\section*{Silicon-grass density from polymer-thickness fluctuations}

\subsection*{Model and notation}

A cycle of time-multiplexed deep silicon etching has three steps: a polymer film is deposited, a directional clearing step removes it from the floor, and the bared silicon is etched. Polymer that survives the clearing step masks the silicon beneath. Such a remnant is called a seed. The grass density is identified here with $\rho$, the expected number of seeded sites per unit area after $N$ cycles.

Premises:
\begin{itemize}
\item[P1.] The floor of a large open cavity consists of $n$ sites per unit area, each with one film thickness per cycle. Deposition and clearing depend neither on position nor on depth.
\item[P2.] The thickness $d_k$ laid on a site in cycle $k$ is Gaussian, with mean $\bar d$ and standard deviation $\sigma$.
\item[P3.] The clearing step removes polymer up to a fixed thickness $c>0$. A site fails in cycle $k$ if $d_k>c$. A negative draw is read as no film and counts as cleared.
\item[P4.] A cleared site starts the next cycle bare, and the thicknesses of different cycles are independent.
\item[P5.] A site that has failed stays seeded and is counted once.
\item[P6.] Different sites are independent.
\end{itemize}

The mean removal margin is $M=c-\bar d$. In reduced variables,
\begin{equation}
x_k=\frac{d_k-\bar d}{\sigma},\qquad m=\frac{M}{\sigma},
\end{equation}
failure means $x_k>m$. The standard normal density, its distribution function and its upper tail are
\begin{equation}
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad
\Phi(x)=\int_{-\infty}^{x}\varphi(s)\,ds,\qquad Q(x)=1-\Phi(x).
\end{equation}
Note $\varphi'=-x\varphi$. The substitution $s=\sqrt2\,u$ gives
\begin{equation}\label{eq:tail}
Q(m)=\frac{1}{\sqrt\pi}\int_{m/\sqrt2}^{\infty}e^{-u^2}\,du
=\frac12\operatorname{erfc}\!\left(\frac{M}{\sqrt2\,\sigma}\right).
\end{equation}

A tolerated seed density $\rho_*$ defines
\begin{equation}
f=\frac{\rho_*}{n},\qquad \lambda=-\ln(1-f),\qquad 0<f<1 ,
\end{equation}
with $\lambda\simeq f$ for $f\ll1$. The needed margin $M_*=\sigma m_*$ is the one at which $\rho=\rho_*$.

\subsection*{Statements to be derived}

The seed density is
\begin{equation}\label{eq:full}
\rho=n\left\{1-\left[1-\frac12\operatorname{erfc}\!\left(\frac{M}{\sqrt2\,\sigma}\right)\right]^N\right\}.
\end{equation}
In the dilute regime, $NQ(m)\ll1$, it reduces to
\begin{equation}\label{eq:dilute}
\rho\simeq\rho_0=\frac{nN}{2}\operatorname{erfc}\!\left(\frac{M}{\sqrt2\,\sigma}\right),
\end{equation}
and $\rho\le\rho_0$ at every margin. At fixed $f$ the needed margin obeys
\begin{equation}\label{eq:law}
\lim_{N\to\infty}\frac{M_*}{\sigma\sqrt{2\ln N}}=1 .
\end{equation}

\subsection*{Route 1: counting first failures}

Method: fix the margin, sum over the cycle in which a site first fails, then invert the tail by inequalities.

\paragraph{Density.}
A site that is still unseeded fails in the next cycle with probability $p=Q(m)$, by P2--P4. Let $I_{ik}=1$ if site $i$ fails for the first time in cycle $k$, and $I_{ik}=0$ otherwise. This event needs $k-1$ clearings followed by one failure, so its expectation is
\begin{equation}
\langle I_{ik}\rangle=(1-p)^{k-1}p .
\end{equation}
A floor of area $A$ holds $K=nA$ sites. By P5 the number of seeds on it is $S=\sum_{i=1}^{K}\sum_{k=1}^{N}I_{ik}$. Expectation is linear, and the sum over $k$ is geometric:
\begin{equation}\label{eq:sum}
\rho=\frac{\langle S\rangle}{A}=np\sum_{k=1}^{N}(1-p)^{k-1}=n\left[1-(1-p)^N\right].
\end{equation}
With \eqref{eq:tail} this is \eqref{eq:full}.

\paragraph{Dilute regime.}
Bernoulli's inequality bounds each term of the sum:
\begin{equation}
1-(k-1)p\le(1-p)^{k-1}\le1 .
\end{equation}
Sum over $k$, using $\sum_{k=1}^N(k-1)=N(N-1)/2$:
\begin{equation}\label{eq:bracket}
nNp\left[1-\frac{(N-1)p}{2}\right]\le\rho\le nNp .
\end{equation}
Since $nNp=\rho_0$, this proves \eqref{eq:dilute}, and the shortfall $(\rho_0-\rho)/\rho_0$ is at most $(N-1)p/2$. The form $\rho_0$ gives every site $N$ chances, including sites already seeded. It grows without limit in $N$, whereas $\rho$ saturates at $n$.

\paragraph{Margin.}
Setting $\rho=\rho_*$ in \eqref{eq:sum} fixes the allowed failure probability per site and cycle:
\begin{equation}\label{eq:root}
Q(m_*)=p_*,\qquad p_*=1-(1-f)^{1/N}=1-e^{-\lambda/N}.
\end{equation}
The tail $Q$ falls monotonically from 1 to 0. The root is therefore unique, and $m_*\to\infty$ as $N/\lambda\to\infty$.

To invert the tail, use $(\varphi/x)'=-(1+x^{-2})\varphi$. For $m>0$,
\begin{equation}
\frac{\varphi(m)}{m}=\int_m^\infty\left(1+\frac1{x^2}\right)\varphi(x)\,dx .
\end{equation}
The bracket lies between $1$ and $1+m^{-2}$ over the range of integration. Hence
\begin{equation}\label{eq:mills}
Q(m)=\theta\,\frac{\varphi(m)}{m},\qquad \frac{m^2}{1+m^2}<\theta<1 .
\end{equation}
Put $L=\ln(1/p_*)$ and take the logarithm of \eqref{eq:root}:
\begin{equation}\label{eq:log}
m_*^2+\ln(2\pi m_*^2)-2\ln\theta=2L .
\end{equation}
As $m_*\to\infty$, $\theta\to1$. Division by $m_*^2$ shows that $m_*^2/(2L)\to1$, so $\ln(2\pi m_*^2)=\ln(4\pi L)+o(1)$. Also $p_*=(\lambda/N)[1+O(\lambda/N)]$, so $L=\ln(N/\lambda)+o(1)$. Insert both in \eqref{eq:log}:
\begin{equation}\label{eq:asym}
\frac{M_*^2}{\sigma^2}=2\ln\frac N\lambda-\ln\!\left(4\pi\ln\frac N\lambda\right)+o(1),
\qquad \frac N\lambda\to\infty .
\end{equation}
At fixed $\lambda$ the right side divided by $2\ln N$ tends to 1. This proves \eqref{eq:law}.

\subsection*{Route 2: population balance for the record thickness}

Method: leave the margin open, follow the distribution of the thickest film that each site has received, then track one level of that distribution with a differential equation.

\paragraph{Record.}
Give every site a full sequence of $N$ independent draws. Draws made after a failure do not alter the status of the site, by P5. Define the record
\begin{equation}
X_N=\max(x_1,\dots,x_N).
\end{equation}
A site is seeded after $N$ cycles if and only if $X_N>m$. Let $g_N(x)\,dx$ be the expected number of sites per unit area with a record in $(x,x+dx)$, and let
\begin{equation}
G_N(x)=\int_{-\infty}^{x}g_N(s)\,ds,\qquad g_1=n\varphi,\qquad G_1=n\Phi .
\end{equation}
Neither function contains the margin.

\paragraph{Balance.}
One more cycle changes the population at $x$ in two ways. Loss: a site with record $x$ draws a larger value, with probability $Q(x)$. Gain: a site with a record below $x$ draws a value in $(x,x+dx)$, with probability $\varphi(x)\,dx$. Thus
\begin{equation}\label{eq:balance}
g_{N+1}=g_N-Q\,g_N+\varphi\,G_N .
\end{equation}
The right side is $\Phi G_N'+\Phi'G_N$, a total derivative:
\begin{equation}
\frac{dG_{N+1}}{dx}=\frac{d}{dx}\left(\Phi\,G_N\right).
\end{equation}
Both $G_{N+1}$ and $\Phi G_N$ vanish as $x\to-\infty$, so $G_{N+1}=\Phi G_N$. Starting from $G_1$,
\begin{equation}\label{eq:record}
G_N=n\,\Phi^N,\qquad g_N=nN\varphi\,\Phi^{N-1}.
\end{equation}
The number of sites is conserved: $G_N(\infty)=n$.

\paragraph{Density.}
The seeds are the part of the population beyond the margin:
\begin{equation}\label{eq:integral}
\rho=\int_m^\infty g_N(x)\,dx=nN\int_m^\infty\varphi\,\Phi^{N-1}\,dx=n\left[1-\Phi(m)^N\right].
\end{equation}
With $\Phi=1-Q$ and \eqref{eq:tail} this is \eqref{eq:full}. In the integrand, $\Phi(x)^{N-1}$ lies between $\Phi(m)^{N-1}$ and 1, and the remaining factor integrates to $nNQ(m)=\rho_0$. Therefore
\begin{equation}\label{eq:bracket2}
\left[1-Q(m)\right]^{N-1}\le\frac{\rho}{\rho_0}\le1 .
\end{equation}
The left side tends to 1 as $NQ(m)\to0$, which proves \eqref{eq:dilute}.

\paragraph{Margin.}
The needed margin is the point below which a fixed population lies: $G_N(m_*)=n-\rho_*$. Extend \eqref{eq:record} to real $N\ge1$ and put $t=\ln N$. Then
\begin{equation}
\frac{\partial G_N}{\partial t}=G_N\,N\ln\Phi,\qquad
\frac{\partial G_N}{\partial x}=G_N\,N\frac{\varphi}{\Phi}.
\end{equation}
Holding $G_N$ constant gives an equation of motion for the margin:
\begin{equation}\label{eq:flow}
\frac{dm_*}{dt}=v(m_*),\qquad v(m)=-\frac{\Phi(m)\ln\Phi(m)}{\varphi(m)} .
\end{equation}
The target enters through the initial value $m_*(0)=m_1$, where $Q(m_1)=f$; the velocity $v$ does not contain it.

The velocity is positive and continuous. A rising $m_*$ with a finite limit would need $v=0$ at that limit, so $m_*\to\infty$ as $t\to\infty$. For large $m$ write
\begin{equation}
m\,v(m)=\Phi\;\frac{-\ln\Phi}{\varphi/m}.
\end{equation}
Numerator and denominator of the fraction both tend to zero. By l'H\^opital's rule,
\begin{equation}
\lim_{m\to\infty}m\,v(m)=\lim_{m\to\infty}\frac{-\varphi/\Phi}{-(1+m^{-2})\varphi}
=\lim_{m\to\infty}\frac{m^2}{(1+m^2)\Phi}=1 .
\end{equation}
So $d(m_*^2)/dt=2m_*v(m_*)\to2$. A function whose slope tends to 2 satisfies $m_*^2/(2t)\to1$. With $t=\ln N$ this proves \eqref{eq:law}.

\paragraph{Bound at finite $N$.}
Take $f<1/2$, so that $m_*\ge m_1>0$. The inequality $\ln(1/\Phi)\le1/\Phi-1$ gives $-\Phi\ln\Phi\le Q$. Further, $mQ(m)<\int_m^\infty x\varphi\,dx=\varphi(m)$. Together these give $m\,v(m)<1$, that is $d(m_*^2)/dt<2$. Integration from $t=0$ yields
\begin{equation}\label{eq:bound}
M_*<\sigma\sqrt{m_1^2+2\ln N},\qquad N>1 .
\end{equation}
By the same slope bound, doubling the number of cycles adds less than $2\sigma^2\ln2$ to $M_*^2$.

\subsection*{A large open cavity}

Take $n=1 \times 10^{8}\,\mathrm{cm^{-2}}$, $N=500$ cycles and an assumed spread $\sigma=2\,\mathrm{nm}$. All figures below belong to this model floor. The densities from \eqref{eq:full} and \eqref{eq:dilute} are:

\begin{center}
\begin{tabular}{cccc}
\hline
$M$ (nm) & $p$ & $\rho$ ($\mathrm{cm^{-2}}$) & $\rho_0$ ($\mathrm{cm^{-2}}$)\\
\hline
$6$ & $0.00135$ & $4.91 \times 10^{7}$ & $6.75 \times 10^{7}$\\
$10$ & $2.87 \times 10^{-7}$ & $1.43 \times 10^{4}$ & $1.43 \times 10^{4}$\\
$12$ & $9.87 \times 10^{-10}$ & $49.3$ & $49.3$\\
$14$ & $1.28 \times 10^{-12}$ & $0.0640$ & $0.0640$\\
\hline
\end{tabular}
\end{center}

In the first row $Np=0.675$, and the dilute form exceeds $\rho$ by $37$ percent. In the other rows the two agree to better than one part in a thousand.

The density saturates near $n$ at small margins, where the dilute form overshoots it, and falls steeply along that form once $Np\ll1$. The curves show \eqref{eq:full} against $M$ for $N=10$, $500$ and $10000$, and \eqref{eq:dilute} for $N=500$, all at $\sigma=2\,\mathrm{nm}$ and $n=1 \times 10^{8}\,\mathrm{cm^{-2}}$. Because the fall is so steep, the margin at which $\rho$ reaches a target of $\rho_*=1\,\mathrm{cm^{-2}}$ moves only from $12.0$ to $14.1\,\mathrm{nm}$ over this range of $N$.

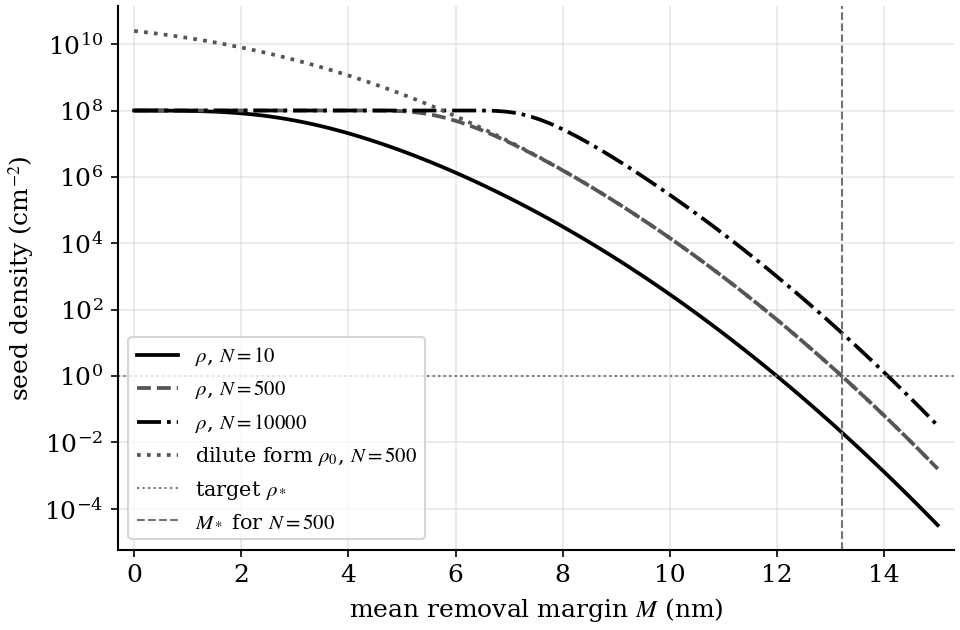

Now set the target $\rho_*=1\,\mathrm{cm^{-2}}$. Then $f=1 \times 10^{-8}$ and $m_1=5.61$. The next table lists margins in nm: the root of \eqref{eq:root}, the expansion \eqref{eq:asym} without its $o(1)$ term, the bound \eqref{eq:bound}, and the limiting form of \eqref{eq:law}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & root & expansion & bound & $\sigma\sqrt{2\ln N}$\\
\hline
$10$ & $12.00$ & $11.98$ & $12.02$ & $4.29$\\
$100$ & $12.72$ & $12.71$ & $12.76$ & $6.07$\\
$500$ & $13.21$ & $13.20$ & $13.26$ & $7.05$\\
$10000$ & $14.07$ & $14.06$ & $14.13$ & $8.58$\\
\hline
\end{tabular}
\end{center}

Consequences:
\begin{itemize}
\item Going from $10$ to $10000$ cycles raises the needed margin by $17$ percent. The largest gap between expansion and root in these rows is $0.12$ percent.
\item The limiting form falls short of the needed margin in every row. The leading term of \eqref{eq:asym} is $2\ln N+2\ln(1/\lambda)$, with $1/\lambda\simeq n/\rho_*$, and its first part is the larger one when $N>1/\lambda$. At $N=500$, $\ln N=6.21$ while $\ln(1/\lambda)=18.4$. A margin of $\sigma\sqrt{2\ln N}$ would leave $1.0 \times 10^{7}$ seeds per $\mathrm{cm^2}$.
\item At fixed target $M_*$ is proportional to $\sigma$. Keep the margin at $13.2\,\mathrm{nm}$ for $N=500$ and raise the assumed spread to $2.2\,\mathrm{nm}$: the density rises by a factor of $48$.
\end{itemize}

\subsection*{What each route assumes}

\paragraph{Route 1.}
The count needs one number per cycle: the probability of failure given survival so far. P1--P4 make this number the same in every cycle. If it is instead $p_k$ in cycle $k$, as for a margin that changes with depth, the first-failure probabilities are $p_k\prod_{j<k}(1-p_j)$. Their sum telescopes:
\begin{equation}
\rho=n\left[1-\prod_{k=1}^{N}(1-p_k)\right]\le n\sum_{k=1}^{N}p_k .
\end{equation}
The Gaussian law enters through the value of $p$ and through the tail inversion \eqref{eq:mills}. The shape of the distribution below the threshold plays no part.

\paragraph{Route 2.}
The balance \eqref{eq:balance} needs a thickness density at every $x$, and each new draw must be independent of the record. It uses draws on seeded sites as a bookkeeping device, which P5 permits. The equation of motion \eqref{eq:flow} needs a smooth, positive density and the extension to real $N$; at integer $N$ its solution is the needed margin. The Gaussian law enters through $\varphi'=-x\varphi$, which gives $m\,v\to1$.

\paragraph{Both routes: the Gaussian tail.}
The form $n[1-(1-p)^N]$ holds for any thickness law, but \eqref{eq:law} depends on the tail. For a two-sided exponential law of unit variance the tail is $\tfrac12e^{-\sqrt2\,x}$ at $x\ge0$. Equating it to $p_*<1/2$ gives
\begin{equation}
m_*=\frac{L-\ln2}{\sqrt2},
\end{equation}
which grows as $\ln N$.

\paragraph{Both routes: independent cycles.}
Keep the Gaussian law for each draw but allow any dependence between cycles. The event of being seeded contains failure in the first cycle and is the union of $N$ events of probability $p$. Hence
\begin{equation}
np\le\rho\le nNp ,
\end{equation}
and a margin chosen so that $\rho_0=\rho_*$ meets the target whatever the dependence.

For a definite case, give each site a persistent offset:
\begin{equation}
x_k=\sqrt r\,z+\sqrt{1-r}\,y_k,\qquad 0\le r<1 .
\end{equation}
Here $z$ is drawn once per site, $y_k$ once per cycle, and all are independent standard normal variables. At fixed $z$ the cycles are independent, so either route applies. Averaging over $z$,
\begin{equation}\label{eq:corr}
\rho_r=n\int_{-\infty}^{\infty}\varphi(z)\left[1-\Phi\!\left(\frac{m-\sqrt r\,z}{\sqrt{1-r}}\right)^{N}\right]dz .
\end{equation}
The average of the factor $\Phi$ over $z$ is the single-cycle clearing probability $\Phi(m)$. The $N$th power is convex, so Jensen's inequality shows that $\rho_r$ does not exceed \eqref{eq:full}. For an assumed $r=0.9$, at $N=500$ and the margin $13.2\,\mathrm{nm}$, \eqref{eq:corr} gives $0.19\,\mathrm{cm^{-2}}$ in place of $1\,\mathrm{cm^{-2}}$. For a fully persistent thickness, $x_k=z$, the density is $np$ and the needed margin is $\sigma m_1$ at every $N$.

\paragraph{Neither route: independent sites.}
Both routes compute a mean by adding single-site probabilities, so neither uses P6. That premise fixes the scatter about the mean. With P6 the count $S$ is binomial, and its variance and the probability $P_0$ of a seed-free floor are
\begin{equation}
\operatorname{Var}S=\rho A\left(1-\frac\rho n\right),\qquad
P_0=\left(1-\frac\rho n\right)^{nA}.
\end{equation}
At the needed margin $P_0=e^{-\lambda nA}$, which is $0.905$ for the target above and a floor of $A=0.1\,\mathrm{cm^2}$. If instead all sites share one draw in each cycle, the mean density is unchanged, but the floor is seeded everywhere with probability $f$ and free of seeds with probability $1-f$.